# A weightless joint carries no axial load only if its profile is spherical

## Problem

A detector lies face down above its readout chip, and indium bumps join the two. Each bump is molten. It wets two parallel, coaxial circular pads, and its edge stays pinned to the rim of each pad. The weight of the bump metal is left out, and its surface tension $\gamma$ is uniform. The value of $\gamma$ is an assumed one, so the numerical results belong to this model.

| Quantity | Value |
|---|---|
| Detector pad radius $a$ | 8 µm |
| Readout pad radius $b$ | 10 µm |
| Volume $V$ of the first bump | 4000 µm³ |
| Surface tension $\gamma$ (assumed) | 0.5 N/m |

**(a)** At what gap $h$ between the pads does the first bump neither pull nor push on the chips? Find its largest radius $R$ and its excess pressure $\Delta p$ at that gap.

**(b)** A second bump has an unrecorded volume and the same detector pad radius $a$. A side view of the molten bump shows a largest radius $R_2=$ 12 µm and, at the rim of the detector pad, a profile inclined at 60° to the axis. What axial force does it carry? What total push on the detector does this imply if all 320 × 256 bumps of the array are like it?

## Solution, as comments on each line of the argument

### "The axial force is $F=2\pi\gamma r\cos\psi-\pi r^2\Delta p$."

*Which force, on which body, with which sign?* Let $z$ run along the axis from the readout chip to the detector, and let $r(z)>0$ be the smooth profile. Its slope angle $\psi$ from the axis obeys $\tan\psi=r'$, with $|\psi|<90^\circ$. Write $\Delta p=p_{\rm in}-p_0$, where $p_0$ is the ambient pressure.

Cut the joint at height $z$ and take everything above the cut as the body: the detector and the upper part of the bump. Apart from the external force on the detector, three forces act on it along the axis.

- The cut surface film pulls down with $2\pi r\gamma\cos\psi$, since the film tension is directed along the profile.
- The metal below the cut pushes up with $\pi r^2p_{\rm in}$.
- The ambient pressure pushes down with $\pi r^2p_0$. A uniform pressure on a closed surface has no resultant, and here the disk of the cut is missing from that surface.

Their sum, counted downward, is

$$F=2\pi\gamma r\cos\psi-\pi r^2\Delta p .$$

Positive $F$ pulls the chips together and negative $F$ pushes them apart. At equilibrium the external downward force on the detector, per bump, is $-F$. This external force includes the detector's own weight.

### "$F$ is the same at every height."

*Where does this use the shape of the surface?* It uses the Young–Laplace law. With curvature counted positive for a bulging surface,

$$\frac{\Delta p}{\gamma}=\frac{1}{r\sqrt{1+r'^2}}-\frac{r''}{(1+r'^2)^{3/2}} .$$

Because the metal is weightless and at rest, $\Delta p$ does not depend on $z$. Since $\cos\psi=1/\sqrt{1+r'^2}$,

$$\frac{d}{dz}(r\cos\psi)=\frac{r'}{\sqrt{1+r'^2}}-\frac{r\,r'r''}{(1+r'^2)^{3/2}}=r\,r'\,\frac{\Delta p}{\gamma}.$$

Hence

$$\frac{dF}{dz}=2\pi r r'\Delta p-2\pi r r'\Delta p=0 .$$

### "If $F=0$, the surface is part of a sphere."

*Why not some other profile?* Setting $F=0$ and dividing by $\pi r$ gives $2\gamma\cos\psi=r\,\Delta p$. The left side is positive, so $\Delta p>0$, and the length $R=2\gamma/\Delta p$ is well defined. Then

$$\frac{1}{\sqrt{1+r'^2}}=\frac rR,\qquad\text{so}\qquad r'^2=\frac{R^2}{r^2}-1 .$$

Put this into the Young–Laplace law. The left side is $2/R$ and the first term on the right is $1/R$, which leaves

$$-\frac{r''}{(1+r'^2)^{3/2}}=\frac1R,\qquad\text{so}\qquad r\,r''=-\frac{R^2}{r^2}.$$

Now differentiate $r^2$ twice:

$$(r^2)''=2r'^2+2r\,r''=2\left(\frac{R^2}{r^2}-1\right)-\frac{2R^2}{r^2}=-2 .$$

Two integrations give $r^2=C-(z-z_0)^2$. Then $r r'=-(z-z_0)$, and $r^2(1+r'^2)=R^2$ fixes $C=R^2$. The profile is

$$r^2+(z-z_0)^2=R^2 ,$$

a circle centred on the axis. Rotated about the axis, it generates part of a sphere of radius $R$.

### "The force equation alone gives the circle."

*Does it?* No. The constant profile $r=R$ also satisfies $\cos\psi=r/R$, because both sides equal 1. The second use of the Young–Laplace law removes it. A cylinder has one vanishing curvature, so its pressure is $\Delta p=\gamma/R$, and its force is

$$F=2\pi\gamma R-\pi R^2\frac{\gamma}{R}=\pi\gamma R\neq0 .$$

A liquid cylinder therefore pulls the chips together.

### "The joint has an equatorial bulge."

*What is this condition for?* At an equator $\psi=0$, and $F=0$ gives $\Delta p=2\gamma/r_{\rm eq}$. So $R$ is the bulge radius and can be read from a side view. The derivation above did not need an equator within the joint. Without one, an unloaded surface is still part of a sphere, whose equator then lies outside the gap.

### "Conversely, a spherical joint is unloaded."

*Is the pressure free to be something else?* No, the sphere fixes it. Both curvatures are $1/R$, so $\Delta p=2\gamma/R$. The circle gives $\cos\psi=r/R$, and

$$F=2\pi\gamma\frac{r^2}{R}-\pi r^2\frac{2\gamma}{R}=0$$

at every height. This completes the equivalence.

### "The unloaded gap follows from the volume."

*How, when the sphere's radius and centre are both unknown?* Let the centre lie a distance $z_a$ below the detector pad and $z_b$ above the readout pad, so that $h=z_a+z_b$. The pinned rims require $R^2=a^2+z_a^2=b^2+z_b^2$. The volume is

$$V=\int_{-z_b}^{z_a}\pi(R^2-z^2)\,dz=\pi\left[R^2h-\frac{z_a^3+z_b^3}{3}\right].$$

Replace $R^2$ by the mean of its two expressions and use $z_a^3+z_b^3=h(z_a^2-z_az_b+z_b^2)$. The centre then drops out:

$$V=\frac{\pi h}{6}\left(3a^2+3b^2+h^2\right).$$

With $s=a^2+b^2$ this is $V=\frac{\pi}{6}\left(h^3+3sh\right)$. The right side rises with $h$, so there is one positive root. Setting $h=2\sqrt s\,\sinh u$ and using $\sinh3u=4\sinh^3u+3\sinh u$ gives

$$h=2\sqrt{s}\,\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{3V}{\pi s^{3/2}}\right].$$

Here $s=$ 164 µm², and the unloaded gap is **$h=$ 12.0 µm**.

Equating the two expressions for $R^2$ locates the centre:

$$z_a=\frac{h^2+b^2-a^2}{2h}.$$

This gives $z_a=$ 7.50 µm and $z_b=$ 4.51 µm. Both are positive, so the equator lies inside the joint. The remaining answers to (a) are

$$R=\sqrt{a^2+z_a^2},\qquad \Delta p=\frac{2\gamma}{R},$$

that is, **$R=$ 11.0 µm** and **$\Delta p=$ 91.2 kPa**.

### "No load means no forces."

*Is the bump then free of tension and pressure?* No. At each section the two terms balance. In the table the inclination at a pad comes from $\tan|\psi|=z_a/a$ or $z_b/b$.

| Section | Inclination | Film pull $2\pi\gamma r\cos\psi$ | Pressure push $\pi r^2\Delta p$ |
|---|---|---|---|
| Detector pad | 43.2° | 18.3 µN | 18.3 µN |
| Equator | 0° | 34.5 µN | 34.5 µN |
| Readout pad | 24.3° | 28.6 µN | 28.6 µN |

### "A side view gives the load."

*The pressure of the second bump is unknown. How can the force be found?* Since $F$ is the same at every height, two sections give two equations for $F$ and $\Delta p$. At the equator and at the detector pad,

$$F+\pi R_2^2\,\Delta p=2\pi\gamma R_2,\qquad F+\pi a^2\,\Delta p=2\pi\gamma a\cos\psi_a .$$

Multiply the first by $a^2$ and the second by $R_2^2$, then subtract the first from the second:

$$F=2\pi\gamma\,aR_2\,\frac{R_2\cos\psi_a-a}{R_2^2-a^2}.$$

Neither the volume nor the readout pad enters. The force vanishes when $\cos\psi_a=a/R_2$, which is the inclination of a sphere of radius $R_2$ at the pad rim. For the second bump that angle is 48.2°. The observed 60° is larger, so the bump pushes the chips apart.

Bulge radii $R_2$ of 10, 12 and 14 µm are compared by the axial force $F$ they give at each inclination $\psi_a$, with $a=$ 8 µm and $\gamma=$ 0.5 N/m held fixed. Each curve falls from a pull to a push, and the larger the bulge, the larger the inclination at which the force vanishes. The second bump, marked at 60°, lies beyond the zero of its own curve.

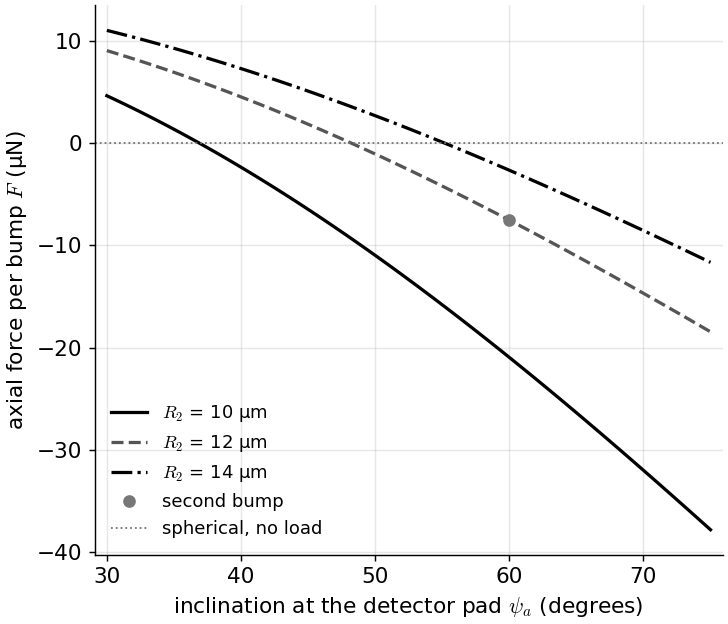

In numbers, $R_2\cos\psi_a-a=$ −2 µm and $R_2^2-a^2=$ 80 µm². With $\gamma=$ 0.5 N/m, $a=$ 8 µm and $R_2=$ 12 µm,

**$F=$ −7.54 µN per bump.**

The equator equation then gives $\Delta p=2\gamma/R_2-F/(\pi R_2^2)=$ 100 kPa. A sphere of the same bulge radius would have $2\gamma/R_2=$ 83.3 kPa. The difference, acting on the equatorial disk, is the push.

For 320 × 256 identical bumps, the external downward force on the detector is $-F$ times their number: **0.618 N**, the detector's weight included.

### "The angle is read from the side view."

*How much does a reading error matter?* Differentiate the load formula at fixed $a$ and $R_2$:

$$\frac{\partial F}{\partial\psi_a}=-\frac{2\pi\gamma\,aR_2^2\sin\psi_a}{R_2^2-a^2}.$$

At the observed angle its magnitude is 0.684 µN per degree. Reading too large an angle makes the calculated $F$ more negative and so overstates the push.

### "$F$ is also a derivative of the surface energy."

*Does the sign agree?* Raise the detector slowly by $dh$ at constant bump volume. The external upward force on it is $F$ per bump, so it does the work $F\,dh$. The pinned rims keep the wetted pad areas fixed, and the ambient pressure does no net work because the total volume of the chips and metal is unchanged. The work goes into the free surface of area $A$:

$$F=\gamma\left(\frac{\partial A}{\partial h}\right)_V .$$

Along the family of equilibrium shapes with given pads and volume, the free area is therefore stationary at the gap where the joint is spherical. For the first bump that gap is the 12.0 µm found in (a).